ENERGY, ENTROPY AND THE SOLVENT TERM THAT CANCELS

One H2 molecule sits among N ethane molecules at fixed volume V and temperature T. A coupling parameter λ, running from 0 to 1, changes the potential energy U(q; λ), where q stands for all coordinates. How do the energy and the entropy respond, and which parts of the response survive in the free energy?

Conventions. The system is classical and canonical, with β = 1/(kT) and k the Boltzmann constant. Masses do not depend on λ. U is smooth in λ, and the integrals below converge and may be differentiated under the integral sign. Angle brackets ⟨ ⟩ are canonical averages at the current λ, and cov(B, C) = ⟨BC⟩ − ⟨B⟩⟨C⟩. The switched quantity is X = ∂U/∂λ. Derivatives d/dλ are taken at fixed N, V and T, and Δ means the value at λ = 1 minus the value at λ = 0.

Cover each solution until you have written down your own prediction.

PROBLEM 1. The slope of the free energy

Show that the Helmholtz free energy A obeys dA/dλ = ⟨X⟩.

Solution 1

The momentum integral does not contain λ, so it adds a constant to A. The rest is

A = −kT ln Z + constant, with Z = ∫ exp(−βU) dq.

Differentiating the exponential brings down −βX:

dA/dλ = −(kT/Z) ∫ (−βX) exp(−βU) dq = ⟨X⟩.

Predict the next step: the energy is E = ⟨U⟩ plus a kinetic term free of λ. Is dE/dλ also just ⟨X⟩? List every place where λ enters ⟨U⟩ before you go on.

PROBLEM 2. The slope of the energy

Find d⟨B⟩/dλ for a function B(q; λ), and from it dE/dλ.

Solution 2

Write ⟨B⟩ = (1/Z) ∫ B exp(−βU) dq. Here λ enters in three places: in B, in the Boltzmann weight and in Z. They contribute, in that order,

⟨∂B/∂λ⟩, −β⟨BX⟩ and +β⟨B⟩⟨X⟩.

Together they give the response formula

d⟨B⟩/dλ = ⟨∂B/∂λ⟩ − β cov(B, X).

Setting B = U gives

dE/dλ = ⟨X⟩ − β cov(X, U).

The first term is the change of the energy function at a fixed distribution. The second is the change of the distribution.

Predict the next step: you have dA/dλ and dE/dλ, and A = E − TS. What must T dS/dλ be?

PROBLEM 3. The slope of the entropy

Find dS/dλ, and confirm it by a second route through S = −∂A/∂T.

Solution 3

First route. From TS = E − A,

T dS/dλ = dE/dλ − dA/dλ = −β cov(X, U),

dS/dλ = −cov(X, U)/(kT²).

Second route. Exchanging the order of differentiation gives dS/dλ = −∂⟨X⟩/∂T at fixed λ. Since X does not depend on T, the temperature acts through the weight alone, and ∂⟨X⟩/∂β = −cov(X, U). With dβ/dT = −1/(kT²) this becomes ∂⟨X⟩/∂T = cov(X, U)/(kT²). The minus sign in front restores the first result.

So the whole covariance term of the energy slope is T dS/dλ.

Predict the next step: split U into an ethane part and an H2–ethane part. Which of the three slopes will contain the covariance of X with the ethane part?

PROBLEM 4. The solvent term cancels

Let U = W + λX, where W is the energy of the ethane alone and X is the H2–ethane energy being switched. Neither W nor X depends on λ. Identify the solvent reorganisation energy ΔW = ⟨W⟩₁ − ⟨W⟩₀, the subscripts giving λ, and show where it appears in ΔE, TΔS and ΔA.

Solution 4

Apply the response formula to B = W. Since ∂W/∂λ = 0,

d⟨W⟩/dλ = −β cov(X, W).

This is the slope of the solvent reorganisation energy. Because cov(X, U) = cov(X, W) + λ var(X), the slopes read

dE/dλ = ⟨X⟩ − βλ var(X) − β cov(X, W)
T dS/dλ = −βλ var(X) − β cov(X, W)
dA/dλ = ⟨X⟩.

The term −β cov(X, W) enters the first two lines identically and drops out of their difference. This is the Yu–Karplus cancellation. Integrating from 0 to 1 gives

ΔE = ⟨X⟩₁ + ΔW
TΔS = ΔW − β ∫₀¹ λ var(X) dλ
ΔA = ∫₀¹ ⟨X⟩ dλ.

The solvent response has not vanished from ΔA altogether. The average ⟨X⟩ is taken over ethane configurations that adapt to λ, and the response formula with B = X gives d⟨X⟩/dλ = −β var(X). What cancels is the explicit ethane–ethane energy change ΔW.

Predict the next step: suppose X and W are jointly Gaussian at λ = 0. What does the extra weight exp(−βλX) do to their means, and what does it do to their variances?

PROBLEM 5. A model that can be integrated

At λ = 0 let X and W be jointly Gaussian, with ⟨X⟩₀ = x₀, var(X) = v and cov(X, W) = c. Find ΔA, ΔE and TΔS.

Solution 5

The distribution at λ is the one at λ = 0 multiplied by exp(−βλX) and normalised again. Completing the square shows that it stays Gaussian with the same variances and covariance, while each mean moves by −βλ times its covariance with X:

⟨X⟩ = x₀ − βλv
⟨W⟩ = ⟨W⟩₀ − βλc.

Insert these into the results of Problem 4:

ΔW = −βc
ΔA = x₀ − βv/2
ΔE = x₀ − βv − βc
TΔS = −βv/2 − βc.

Subtracting the last line from the one above it returns ΔA, and c is gone.

The model has a further use. All three slopes are linear in λ, so the value of each slope at λ = 1/2 equals its integral from 0 to 1. One simulation at the midpoint therefore estimates ΔA, ΔE and TΔS without integration error.

Predict the next step: the estimate of ΔA averages X, while that of TΔS needs products of X with the total energy U. Which error will grow when you add more ethane?

PROBLEM 6. Statistical errors and system size

Take M independent configurations at one λ in the Gaussian model. Estimate ⟨X⟩ by the sample mean m, and cov(X, U) by the sample covariance

C = [1/(M − 1)] Σ (Xᵢ − m)(Uᵢ − u),

where u is the sample mean of U. Find the standard errors of the three slopes. Then let N grow at fixed density, with v > 0 and c independent of N and var(W) = N s².

Solution 6

The mean m has variance v/M.

For C, rotate the M samples orthogonally so that the first new component is √M times the sample mean. The other M − 1 components are independent Gaussian pairs (a, b) with zero mean and the same covariance matrix as (X, U). C is the average of their products ab, and it is independent of m. For zero-mean Gaussians ⟨a²b²⟩ = ⟨a²⟩⟨b²⟩ + 2⟨ab⟩², so one product has the variance

D = v var(U) + cov(X, U)²,

and C has the variance D/(M − 1). The standard errors are therefore

dA/dλ: √(v/M)
T dS/dλ: β √(D/(M − 1))
dE/dλ: √(v/M + β²D/(M − 1)).

In the model var(U) = N s² + 2λc + λ²v and cov(X, U) = c + λv. As N grows, D/N tends to v s². At fixed M the errors of the energy and entropy slopes thus grow as √N for large N, while the error of the free-energy slope does not change.

Pause here: how can the difference of two noisy numbers be quiet? Evaluated on the same samples, the energy slope is m − βC and the entropy slope times T is −βC. Their difference is m, sample by sample, so the noise of C cancels exactly as its mean does. If the two slopes come from independent runs, their variances add instead.

Predict the next step: on going from N to 4N ethane molecules, by what factor do you expect the entropy error to rise?

PROBLEM 7. H2 in liquid ethane

A rigid H2 molecule with a hard core is dissolved in model liquid ethane at 150 K. The core is present at every λ. It forbids overlapping configurations and adds no energy to the allowed ones. The parameter λ switches on the H2–ethane attraction X, so the results describe this attraction step and leave out the insertion of the core.

Use the Gaussian model with these assumed parameters:

x₀ = −80 meV
√v = 10 meV
c = −300 meV²
s = 20 meV

A simulation at λ = 1/2 supplies M = 10000 independent configurations. Find ΔA, ΔE and TΔS, and their standard errors for N = 500 and N = 2000.

Solution 7

The thermal energy is kT = 12.9 meV. The reorganisation energy of the ethane is

ΔW = −βc = 23.2 meV.

It is positive because c is negative: configurations with stronger attraction to H2 tend to have a higher ethane–ethane energy, and the coupling favours them. The formulas of Problem 5 give

ΔE = −64.5 meV
TΔS = 19.3 meV
ΔA = −83.9 meV.

Now test the cancellation. Set c to zero and keep x₀ and v. Then ΔE becomes −87.7 meV and TΔS becomes −3.87 meV. Both have moved by ΔW, and ΔA stays where it was.

For the errors, put λ = 1/2 into Problem 6:

var(U) = N s² + c + v/4, cov(X, U) = c + v/2.

Standard errors in meV:

N = 500: ΔA 0.100, ΔE 3.46, TΔS 3.46
N = 2000: ΔA 0.100, ΔE 6.92, TΔS 6.92

Did you predict a factor of 2? The entropy error rises by a factor of 1.999, in line with √4 = 2.

The error of TΔS climbs steadily with N, while that of ΔA stays flat. Both standard errors are plotted on logarithmic axes for the midpoint run, with M = 10000 configurations, T = 150 K and the assumed values of x₀, v, c and s held fixed.

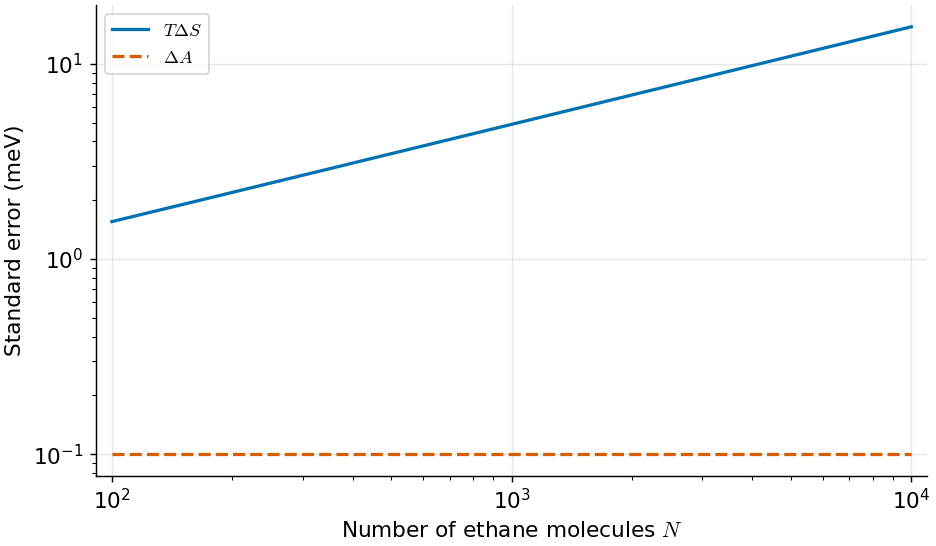

Two consequences follow for this model. First, at N = 500, forming ΔA from ΔE and TΔS of two independent runs of M configurations each would give it an error of 4.90 meV, instead of the 0.100 meV from averaging X directly. Second, to bring the error of TΔS at N = 2000 down to that of ΔA, the midpoint run would need 4.79 × 10⁷ independent configurations in place of 10000.

The free energy is the quieter quantity because the ethane–ethane energy, whose variance grows with N, enters ΔE and TΔS equally and leaves their difference.